# Oral examination: a gap from a slope

**Examiner:** A hydrogen atom A takes hydrogen B from a methyl carbon C. We use a three-electron London model with model bond curves, holding AB and BC at their collinear saddle lengths while the angle changes. The starting state pairs A and B in a singlet. What does repeated multiplication by $e^{-\tau H}$ do?

**Student:** It damps the upper doublet relative to the lower one. The wider their energy gap $\Delta$, the faster the damping.

**Examiner:** Then find $\Delta$ for the linear arrangement.

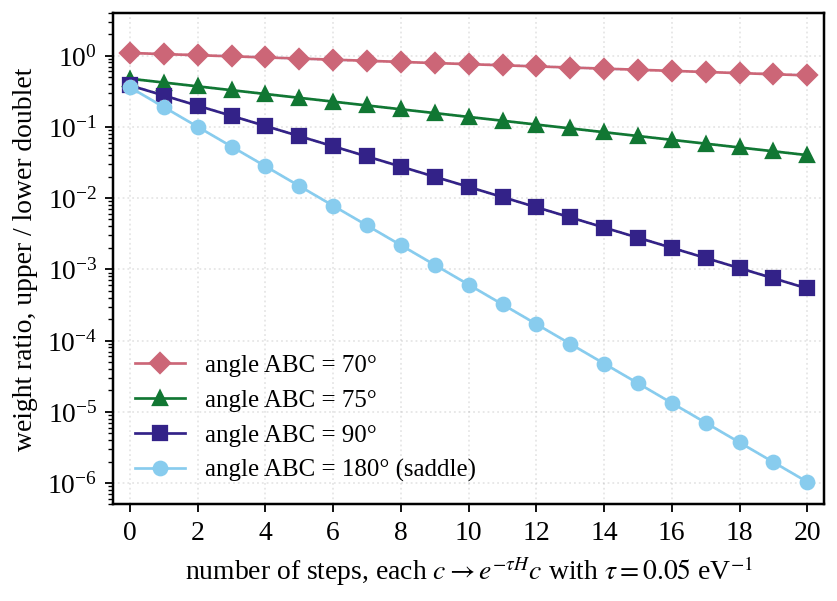

**Student:** The light blue line falls by about 5.5 decades, so the natural logarithm of the ratio drops by $5.5\times2.303\approx12.7$. Twenty steps make $20\times0.05=1\ \text{eV}^{-1}$. The gap is 12.7 eV.

**Examiner:** Read both axis labels. What does each step multiply, and what is plotted?

**Student:** The step multiplies the coefficients $c$, but the plot shows weights, which are their squares. The ratio therefore falls as $e^{-2\Delta\tau m}$ after $m$ steps, and $\Delta\approx6.3$ eV.

**Examiner:** And at 90°?

**Student:** The dark blue line starts almost level with the light blue one but drops through about half as many decades. That makes the gap about half as large. The starting mixture hardly differs; the slope does.

**Examiner:** Now the salmon line.

**Student:** I divide its first value by its last, take the natural logarithm and halve it. That puts the gap between 0.3 and 0.4 eV.

**Examiner:** Why so small?

**Student:** In this model the gap depends only on differences between the three pair exchange energies. Bending brings A towards C, and by 70° the AC exchange has nearly caught up with the other two.

**Examiner:** Suppose all three became equal?

**Student:** The doublets would be degenerate and the line horizontal. However many steps I took, the starting mixture would stay as it was.